\section*{Survival of a dissociating solid in a closed volume}

\textbf{Conventions and premises.} A solid $\mathrm{A}_a\mathrm{B}_b$ dissociates at fixed temperature $T$ in a closed vessel:
\begin{equation}
\mathrm{A}_a\mathrm{B}_b(\mathrm{s}) \rightleftharpoons a\,\mathrm{A}(\mathrm{g}) + b\,\mathrm{B}(\mathrm{g}), \qquad a,b>0 .
\label{reaction}
\end{equation}
A and B stand for gas molecules. Thus $a$ and $b$ count molecules per formula unit of solid and may be fractions. The charge is $n_0>0$ moles of formula units plus $e\ge 0$ moles of A molecules. The premises are:
\begin{itemize}
\item The gas is an ideal mixture of A and B, with no other species.
\item The solid is pure and stoichiometric. Its volume is set to zero, so the gas fills the vessel volume $V$ and the chemical potential $\mu_s$ of the solid depends on $T$ alone.
\item No second condensed phase forms; in particular, the excess A stays in the gas.
\end{itemize}
The constant $K_p$ is the value of $p_A^a p_B^b$ in equilibrium with the solid. Its unit is that of pressure to the power $a+b$.

\subsection*{Problem 1: mass balance}
Let $\xi$ be the number of moles of formula units that have dissociated. Express $Q=p_A^a p_B^b$ through $\xi$ and show that it increases with $\xi$.

\textbf{Solution.} The amounts are
\begin{equation}
n_s=n_0-\xi,\qquad n_A=e+a\xi,\qquad n_B=b\xi,\qquad 0\le\xi\le n_0 .
\label{amounts}
\end{equation}
With $p_i=n_iRT/V$,
\begin{equation}
Q(\xi)=(e+a\xi)^a\,(b\xi)^b\left(\frac{RT}{V}\right)^{a+b}.
\label{quotient}
\end{equation}
For $\xi>0$ the logarithmic derivative is
\begin{equation}
\frac{d\ln Q}{d\xi}=\frac{a^2}{e+a\xi}+\frac{b}{\xi}>0 .
\label{monotone}
\end{equation}
Hence $Q$ rises strictly from $Q(0)=0$ to its largest value $Q(n_0)$, reached when all solid has dissociated.

\subsection*{Problem 2: driving force at fixed volume}
Find the derivative of the Helmholtz energy $F$ with respect to $\xi$ at fixed $T$ and $V$.

\textbf{Solution.} For the gas, $F=G-pV$ with $pV=(n_A+n_B)RT$. The solid has zero volume and contributes $n_s\mu_s$. Therefore
\begin{equation}
F(\xi)=(n_0-\xi)\mu_s+n_A(\mu_A-RT)+n_B(\mu_B-RT),
\label{helmholtz}
\end{equation}
\begin{equation}
\mu_i=\mu_i^\circ(T)+RT\ln\frac{p_i}{p^\circ}.
\label{potential}
\end{equation}
At fixed $T$ and $V$, $n_i\,d\mu_i=RT\,dn_i$. These terms cancel the $-RT\,dn_i$ terms, which leaves
\begin{equation}
\frac{dF}{d\xi}=a\mu_A+b\mu_B-\mu_s=RT\ln\frac{Q(\xi)}{K_p},
\label{force}
\end{equation}
\begin{equation}
K_p=(p^\circ)^{a+b}\exp\left(-\frac{a\mu_A^\circ+b\mu_B^\circ-\mu_s}{RT}\right).
\label{constant}
\end{equation}
The derivative vanishes at $Q=K_p$, in accord with the definition of $K_p$. By \eqref{monotone} it increases with $\xi$, so $F$ is strictly convex and has one minimum on $0\le\xi\le n_0$.

\subsection*{Problem 3: survival criterion}
For which charges does solid remain at equilibrium?

\textbf{Solution.} Near $\xi=0$, $Q<K_p$ and $F$ falls with $\xi$. Two cases remain.
\begin{itemize}
\item $Q(n_0)>K_p$: the derivative changes sign at some $\xi_{\rm eq}<n_0$. The minimum lies there, and $n_0-\xi_{\rm eq}$ moles of solid remain.
\item $Q(n_0)\le K_p$: $F$ falls up to $\xi=n_0$. The minimum lies at this end, and no solid remains.
\end{itemize}
Solid therefore remains if and only if
\begin{equation}
\boxed{(an_0+e)^a\,(bn_0)^b>K_p\left(\frac{V}{RT}\right)^{a+b}\equiv\kappa}
\label{criterion}
\end{equation}
The critical loading $n_c(e)$ is the value of $n_0$ that turns \eqref{criterion} into an equality. The equation for $\xi_{\rm eq}$ is the same equality with $\xi_{\rm eq}$ in place of $n_0$. Hence a charge $n_0>n_c$ loses exactly $n_c$ moles to the gas and keeps $n_0-n_c$ moles of solid.

\subsection*{Problem 4: effect of the excess}
Find $n_c(0)$, the slope $dn_c/de$, an upper bound on $n_c$ for $e>0$, and the excess that preserves a given charge.

\textbf{Solution.} At $e=0$ the equality reads $a^ab^b\,n_c^{a+b}=\kappa$, so
\begin{equation}
n_c(0)=\frac{V}{RT}\left(\frac{K_p}{a^ab^b}\right)^{1/(a+b)}.
\label{noexcess}
\end{equation}
For general $e$, differentiate $a\ln(an_c+e)+b\ln(bn_c)=\ln\kappa$:
\begin{equation}
\frac{a(a\,dn_c+de)}{an_c+e}+\frac{b\,dn_c}{n_c}=0
\quad\Rightarrow\quad
\frac{dn_c}{de}=-\frac{a\,n_c}{a(a+b)n_c+be}<0 .
\label{slope}
\end{equation}
Excess A lowers the critical loading. The initial slope is $-1/(a+b)$.

Since $an_c+e>e$, the equality also gives, for $e>0$,
\begin{equation}
n_c(e)<\frac1b\left(\frac{\kappa}{e^a}\right)^{1/b}.
\label{bound}
\end{equation}
Solving \eqref{criterion} for $e$ at given $n_0$ yields
\begin{equation}
e>e_{\min}=\left[\frac{\kappa}{(bn_0)^b}\right]^{1/a}-an_0 .
\label{minimum}
\end{equation}
If $e_{\min}<0$, solid remains even without excess.

\subsection*{Problem 5: CdTe with excess Cd}
A sealed ampoule with a volume of 20 cm$^3$ is held at 1100 K. It contains 0.5 $\mu$mol of CdTe. Model the vapour as Cd and $\mathrm{Te}_2$, and write $K_p=P^{3/2}$ with an assumed $P$ of 300 Pa. Does solid remain (i) without excess and (ii) with 2 $\mu$mol of excess Cd? Find the critical loadings, the smallest protective excess and the pressures in case (ii).

\textbf{Solution.} The reaction is
\begin{equation}
\mathrm{CdTe}(\mathrm{s})\rightleftharpoons\mathrm{Cd}(\mathrm{g})+\tfrac12\,\mathrm{Te}_2(\mathrm{g}),
\qquad a=1,\quad b=\tfrac12 .
\label{cdte}
\end{equation}
Criterion \eqref{criterion} becomes
\begin{equation}
(n_0+e)\left(\frac{n_0}{2}\right)^{1/2}>K_p\left(\frac{V}{RT}\right)^{3/2}.
\label{cdtecriterion}
\end{equation}
Define the amount $\nu=PV/(RT)$, here 0.656 $\mu$mol, and set $x=n_0/\nu$, $y=e/\nu$. Then
\begin{equation}
\frac{Q(n_0)}{K_p}=(x+y)\sqrt{\frac{x}{2}},
\label{ratio}
\end{equation}
and the critical loading $n_c=\nu x_c$ follows from
\begin{equation}
(x_c+y)^2x_c=2 .
\label{cubic}
\end{equation}
The left side increases with $x_c>0$ from zero without bound, so there is one positive root.

\emph{(i) No excess.} Here $x_c=2^{1/3}$. The critical loading is 0.827 $\mu$mol. With atomic masses of 112.41 amu for Cd and 127.60 amu for Te this is 0.198 mg of CdTe. For the given charge $Q(n_0)/K_p$ is 0.470, below 1. All the solid dissociates.

\emph{(ii) With excess.} Here $y$ is 3.05, and the root of \eqref{cubic} is $x_c=$ 0.191. The critical loading falls to 0.125 $\mu$mol, or 0.0300 mg. Bound \eqref{bound}, which reads $n_c<2\nu^3/e^2$, gives 0.141 $\mu$mol. For the given charge $Q(n_0)/K_p$ is 2.35, above 1. Solid remains, in the amount $n_0-n_c$ of 0.375 $\mu$mol.

\emph{Smallest protective excess.} Equation \eqref{minimum} becomes
\begin{equation}
e_{\min}=\nu\left(\sqrt{\frac{2}{x}}-x\right),
\label{cdteminimum}
\end{equation}
which is 0.563 $\mu$mol for this charge. The excess in case (ii) is larger.

How much excess Cd does a charge of CdTe need for solid to remain? The plot shows the critical loading $n_c$ against the excess $e$ at 1100 K in a volume of 20 cm$^3$, with the assumed $P$ of 300 Pa; solid remains for charges above the curve. The curve falls steeply at first and then flattens, and it crosses the line of the given charge, 0.5 $\mu$mol, at $e_{\min}$.

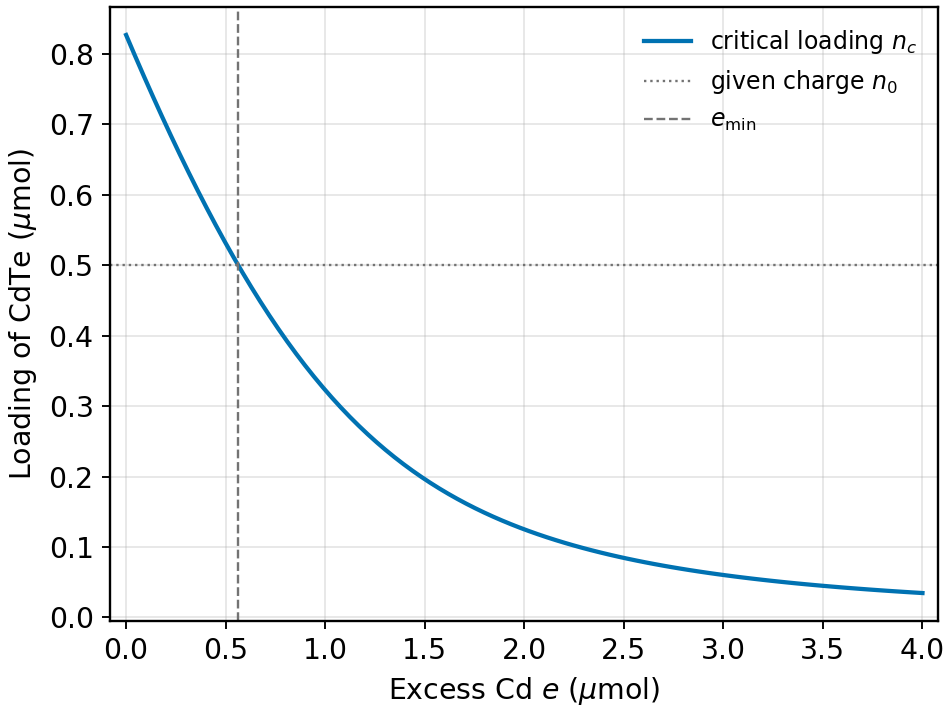

\emph{Pressures in case (ii).} With $\xi_{\rm eq}=n_c$,
\begin{equation}
p_{\rm Cd}=(x_c+y)P,\qquad p_{\mathrm{Te}_2}=\frac{x_c}{2}P .
\label{pressures}
\end{equation}
The values are 972 Pa of Cd and 28.6 Pa of $\mathrm{Te}_2$. By \eqref{cubic} their combination $p_{\rm Cd}\,p_{\mathrm{Te}_2}^{1/2}$ equals $P^{3/2}=K_p$, as equilibrium with the remaining solid requires.

All amounts and pressures found here belong to the model with the assumed $P$.